\section*{Mean number of wall hits per entering particle}

A cavity is bounded by a wall $W$ of area $A_W$ and a flat opening $O$ of area $A_O$. Particles enter through $O$ from an isotropic gas, fly in straight lines from surface to surface, do not stick, and leave each wall point by the cosine law. Let $N$ be the mean number of wall hits between entry and departure. Then
\begin{equation}
N=\frac{A_W}{A_O},
\label{eq:result}
\end{equation}
whatever the shape of the cavity.

\subsection*{Comments on the terms}

\paragraph{On ``isotropic''.} The word describes the gas in the volume outside. The rate at which such a gas crosses a plane carries a factor $\cos\theta$, with $\theta$ the angle to the normal. Entry points are therefore uniform on $O$, and entry directions have the density $\cos\theta/\pi$ per solid angle. This is also the density with which the wall re-emits.

\paragraph{On ``wall'' and ``opening''.} $W$ contains every solid surface inside: neck, shoulder, side and floor. $O$ is a plane without material. A particle that crosses it outwards has left, and its path is followed no further.

\paragraph{On the flight from surface to surface.} For two points $x,y$ of the closed surface $S=W\cup O$ at distance $r$, put
\begin{equation}
k(x,y)=\frac{\cos\theta_x\cos\theta_y}{\pi r^2}
\label{eq:kernel}
\end{equation}
if they see each other through the cavity, and $k=0$ otherwise. The angles are taken to the inward normals. Since $\cos\theta_y\,dA_y/r^2$ is the solid angle of $dA_y$ seen from $x$, a particle that starts at $x$ by the cosine law lands on $dA_y$ with probability $k(x,y)\,dA_y$. Two properties follow:
\begin{equation}
k(x,y)=k(y,x),\qquad \int_S k(x,y)\,dA_y=1 .
\label{eq:closure}
\end{equation}
The first is read off from (\ref{eq:kernel}). The second holds because each inward ray ends on $S$ and $\int\cos\theta\,d\Omega/\pi=1$ over a hemisphere. As $O$ is flat, $k$ vanishes between two points of $O$, so each entering particle hits the wall at least once.

\subsection*{The gap both routes share: does every particle leave?}

Let $u(x)$ be the probability that a particle re-emitted at the wall point $x$ never reaches $O$, and let $p(x)=\int_O k(x,y)\,dA_y$ be the probability that its next flight leads out. The next flight must land on the wall if the particle is to stay, so
\begin{equation}
u(x)=\int_W k(x,y)\,u(y)\,dA_y .
\end{equation}
Multiply by $u(x)$ and integrate over $W$. On the left, write $1=\int_W k\,dA_y+p(x)$ from (\ref{eq:closure}). With the symmetry of $k$ the difference of the two sides becomes
\begin{equation}
\frac12\int_W\!\int_W k(x,y)\,[u(x)-u(y)]^2\,dA_x\,dA_y+\int_W p(x)\,u(x)^2\,dA_x=0 .
\label{eq:escape}
\end{equation}
Neither term can be negative, so both vanish. Up to sets of zero area, $u=0$ wherever the opening is visible, and $u$ has equal values at points that see each other. Hence $u=0$ spreads from the parts that see $O$ to the parts that see those, and so on.

The premise needed is that finitely many such steps cover the wall. A bottle with a cylindrical neck above a wider cylindrical body meets it. The neck wall and the floor below the neck see the opening; the body side and the shoulder see that part of the floor; the rest of the floor sees the side. A flight lands on a set of zero area with probability zero, so an entering particle leaves after finitely many hits with probability one.

\subsection*{Route A: counting in a steady gas}

\paragraph{Step 1: one speed is enough.} The number of hits depends on the path and not on the speed along it. All particles may therefore be given the same speed $v$.

\paragraph{Step 2: a steady state.} Fill the cavity with a uniform isotropic gas of number density $n$, that is, $n/4\pi$ particles per volume and solid angle. Straight flight leaves this constant density unchanged. The rate of arrival per wall area is
\begin{equation}
J=\int_0^{\pi/2}\frac{n v\cos\theta}{4\pi}\,2\pi\sin\theta\,d\theta=\frac{nv}{4}.
\label{eq:flux}
\end{equation}
The wall sends the same number back by the cosine law, which gives per area and solid angle
\begin{equation}
J\,\frac{\cos\theta}{\pi}=\frac{nv\cos\theta}{4\pi}.
\end{equation}
This is the departure rate that the isotropic gas requires. At $O$ the gas outside, with the same $n$ and $v$, supplies the same rate. The uniform isotropic gas is thus steady in a cavity of any shape.

\paragraph{Step 3: two rates.} Particles enter at the rate $JA_O$, and the wall is hit at the rate $JA_W$. To divide the second by the first, each hit must belong to a particle that entered at some finite earlier time.

\paragraph{Step 4: no permanent residents.} Let the steady state have run through all past time, and let $D$ be the largest distance between two points of the cavity. A flight lasts at most $D/v$, so a particle still inside after a time $T$ has made at least $vT/D-1$ hits. By the escape argument the probability of this tends to zero as $T$ grows. The cavity holds a finite number of particles, so the mean number that have been inside longer than $T$ also tends to zero. Permanent residents have mean number zero. They contribute no hits either: each hit ends a flight of positive duration, and a positive steady rate of such hits would need a positive mean number of residents in flight.

\paragraph{Step 5: the division.} Let $e_m$ be the probability that an entering particle makes at least $m$ hits. In the steady state, $m$-th hits occur at the rate $JA_Oe_m$. The sum over $m$ is the whole hit rate:
\begin{equation}
JA_W=JA_O\sum_{m=1}^{\infty}e_m=JA_O\,N .
\end{equation}
The last step uses the fact that the mean of a count is the sum of the probabilities of reaching $1,2,3,\dots$ This proves (\ref{eq:result}).

\paragraph{What Route A gives besides.} The same count on a part $B$ of the wall, with rate $JA_B$, yields $A_B/A_O$ mean hits on $B$ per entering particle. The mean hits per area are the same on the neck, under the shoulder and on the floor.

\subsection*{Route B: return to a lid}

This route has no gas, no volume and no time. It follows one particle from landing point to landing point.

\paragraph{Step 1: close the opening.} Replace $O$ by a lid that re-emits by the cosine law, like the wall. The landing points $X_0,X_1,X_2,\dots$ now form an endless random sequence on $S$, whose area is $A=A_W+A_O$.

\paragraph{Step 2: uniform stays uniform.} Choose $X_0$ uniformly on $S$. The probability density of $X_1$ at $y$ is
\begin{equation}
\int_S\frac1A\,k(x,y)\,dA_x=\frac1A ,
\end{equation}
by the symmetry and closure in (\ref{eq:closure}). Each later point is uniform too, and a statement about consecutive points keeps its probability when all indexes are shifted by one.

\paragraph{Step 3: a difference in place of a path integral.} Let $q_m$ be the probability that $X_1,\dots,X_m$ all lie on $W$, with $q_0=1$. By the shift, $X_0,\dots,X_m$ all lie on $W$ with probability $q_{m+1}$. Subtraction leaves the sequences that start on the lid:
\begin{equation}
P(X_0\in O,\;X_1,\dots,X_m\in W)=q_m-q_{m+1}.
\end{equation}
If $X_0$ lies on the lid, it is uniform there and the particle starts by the cosine law. It is then an entering particle, and its next $m$ landings on $W$ are hits before departure. The left side is therefore $(A_O/A)\,e_m$, and
\begin{equation}
e_m=\frac{A}{A_O}\,(q_m-q_{m+1}).
\label{eq:tele}
\end{equation}

\paragraph{Step 4: the sum collapses.} Summed from $m=1$, all inner terms cancel:
\begin{equation}
N=\sum_{m=1}^{\infty}e_m=\frac{A}{A_O}\left(q_1-\lim_{m\to\infty}q_m\right).
\end{equation}
Since $X_1$ is uniform, $q_1=A_W/A$. The limit is the probability that the particle never meets the lid, which is zero by the escape argument. What remains is (\ref{eq:result}).

\paragraph{What the limit means.} Suppose that $W$ also counts the wall of a sealed void of area $A_s$, and that the rest of the wall meets the escape premise. Then $\lim q_m=A_s/A$ and $N=(A_W-A_s)/A_O$. The area in (\ref{eq:result}) is the area that entering particles can reach.

\subsection*{Two cavities worked by hand}

\paragraph{A spherical cavity.} Cut a sphere of radius $R$ by a plane and let $\beta$ be the polar angle of the rim, seen from the centre. For two points of a sphere $\cos\theta_x=\cos\theta_y=r/2R$, so $k=1/(4\pi R^2)$ for every pair. A ray out through $O$ would have met the missing cap of area $2\pi R^2(1-\cos\beta)$. Each wall point thus has the same escape probability $p=(1-\cos\beta)/2$. After the certain first hit the number of hits is geometric, with mean
\begin{equation}
N=\frac1p=\frac{2}{1-\cos\beta}=\frac{2\pi R^2(1+\cos\beta)}{\pi R^2\sin^2\beta}=\frac{A_W}{A_O}.
\end{equation}
At $\beta=\pi/3$, where the cavity is wider than its mouth, $N=4$. The area in the denominator is that of the flat opening. The area of the missing cap would give one hit too few.

\paragraph{A tube with a floor.} Let the radius be $a$ and measure depth in radii. The integral of $k$ over two surfaces is their exchange area. It measures the straight lines that join them, so two parallel discs of radius $a$ at distance $xa$ exchange as much as the two caps they cut from the sphere through both rims. With the constant $k$ of that sphere, the fraction passed from disc to disc is
\begin{equation}
F(x)=\left(\sqrt{1+\frac{x^2}{4}}-\frac{x}{2}\right)^{2}.
\label{eq:disc}
\end{equation}
Divide the side into an upper ring of height $x_1a$ and a lower ring of height $x_2a$, and put $x=x_1+x_2$. In units of $\pi a^2$, the exchange areas between the opening $O$, the rings 1 and 2 and the floor $f$ are
\begin{equation}
\begin{aligned}
g_{O1}&=1-F(x_1), & g_{O2}&=F(x_1)-F(x), & g_{Of}&=F(x),\\
g_{f2}&=1-F(x_2), & g_{f1}&=F(x_2)-F(x), & g_{12}&=1-F(x_1)-F(x_2)+F(x),\\
g_{11}&=2x_1-2[1-F(x_1)], & g_{22}&=2x_2-2[1-F(x_2)], & g_{ff}&=0 .
\end{aligned}
\end{equation}
A particle on patch $i$ goes next to patch $j$ with probability $g_{ij}$ divided by the area of $i$ in the same units. For $x_1=2$ and $x_2=3$ the linear system for the mean number of hits returns 11.000, and the area ratio $1+2x$ is 11.000.

\paragraph{On coarse patches.} The model with two rings spreads each landing evenly over a patch, yet the mean does not change. Route B shows why. Replace the uniform start by patch probabilities $A_i/A$. Symmetric exchange areas whose rows sum to $A_i$ keep these probabilities unchanged, and the cancellation runs as before. If a flux solver with such patches, no sticking and certain escape returns another value than $A_W/A_O$, then its exchange areas break symmetry or closure, its source is not that of an isotropic gas, or its solution of the linear system is in error.

\subsection*{What the shape still decides}

The mean is free of the shape; the distribution is not. An entering particle lands at $x$ with density $p(x)/A_O$ and leaves at once with probability $p(x)$. The probability of a single hit is therefore
\begin{equation}
P_1=\frac1{A_O}\int_W p(x)^2\,dA_x\;\ge\;\frac{1}{A_OA_W}\left(\int_W p(x)\,dA_x\right)^{2}=\frac{A_O}{A_W}=\frac1N .
\end{equation}
The inequality is that of Cauchy and Schwarz, and $\int_W p\,dA=A_O$ follows from (\ref{eq:closure}) for a flat opening. Equality requires the same $p$ almost everywhere on the wall, as in the spherical cavity. In the tube, a side point at depth $za$ has $p=-F'(z)/2$. The side alone then contributes 0.237 to $P_1$, while $1/N$ is 0.0909. Two cavities with equal area ratio can thus differ in the share of particles that leave after one hit.

As the tube gets deeper, the side's contribution to $P_1$ levels off while $1/N$ keeps falling, so the gap between the tube and a spherical cavity of equal area ratio persists. The curves show these two quantities against the tube depth $x$ in radii, with $N=1+2x$. In a shallow tube the side's contribution lies below $1/N$ because single hits on the floor are left out.

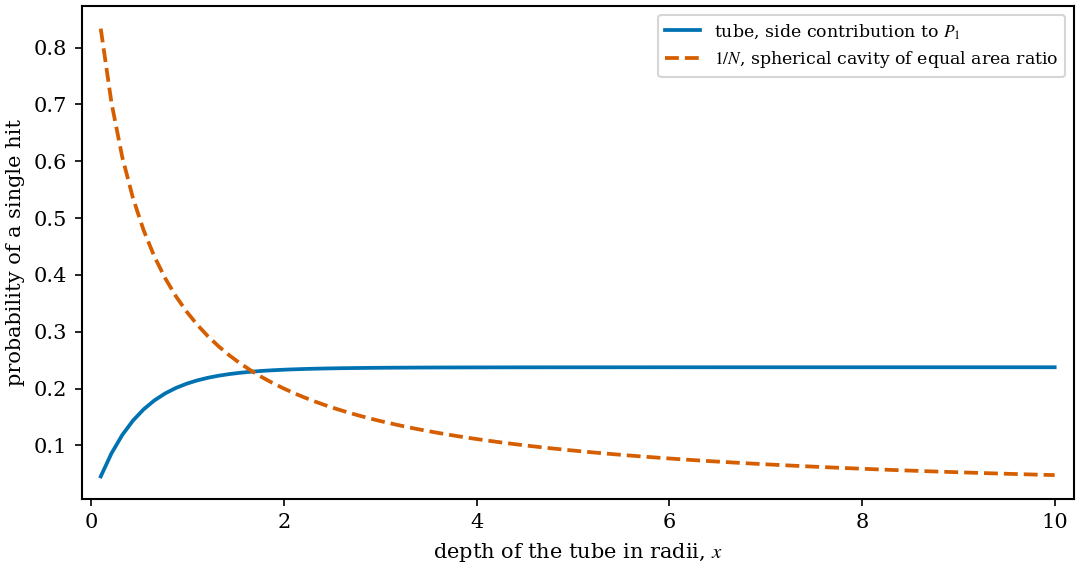

\subsection*{TEOS in a bottle-shaped capacitor hole}

Take TEOS molecules as the particles of a model in which zero sticking, cosine re-emission and flight without gas collisions are assumed. The hole has a neck of radius $a=40$ nm and length $l=200$ nm above a body of radius $b=60$ nm and height $h=1000$ nm. The body is wider than the neck, so the shoulder faces downwards. With $A_O=\pi a^2$,
\begin{equation}
N=\frac{2\pi al+\pi(b^2-a^2)+2\pi bh+\pi b^2}{\pi a^2}.
\end{equation}
By the rule for wall parts, the terms are the mean hits on each surface:

\begin{center}
\begin{tabular}{lr}
Surface & Mean hits per entering molecule\\
\hline
Neck & 10.00\\
Shoulder & 1.25\\
Body side & 75.00\\
Floor & 2.25\\
\hline
Whole wall & 88.50
\end{tabular}
\end{center}

A straight hole with the same mouth and the same total depth has $N=1+2(l+h)/a=61.00$. The bottle gives the larger number because it has more wall behind the same opening.

\subsection*{What each route assumes}

\paragraph{Both routes.} The particles fly straight between surfaces and do not stick. A re-emitted particle starts where it landed, by the cosine law and without memory of its arrival. The opening is flat and is supplied by a uniform isotropic gas. Wall area and cavity size are finite, and the wall keeps its shape during a particle's stay. A finite chain of lines of sight links the wall to the opening, up to zero area. The escape argument rests on the symmetry and closure of $k$.

\paragraph{Route A.} It adds a steady gas of independent particles and a finite volume. Outside the escape argument it does not use $k$. It uses the cosine law through one property: isotropic arrivals return as isotropic departures. A wall that reflects a fixed fraction like a mirror has this property as well. The count then still gives $A_W/A_O$, provided that escape after finitely many hits is made a premise of its own.

\paragraph{Route B.} It adds the lid, a device of the proof that alters no path between entry and departure. It needs neither volume nor speed nor a steady gas. Outside the escape argument it uses $k$ through one property: a uniform distribution of landing points on $S$ is followed by a uniform one.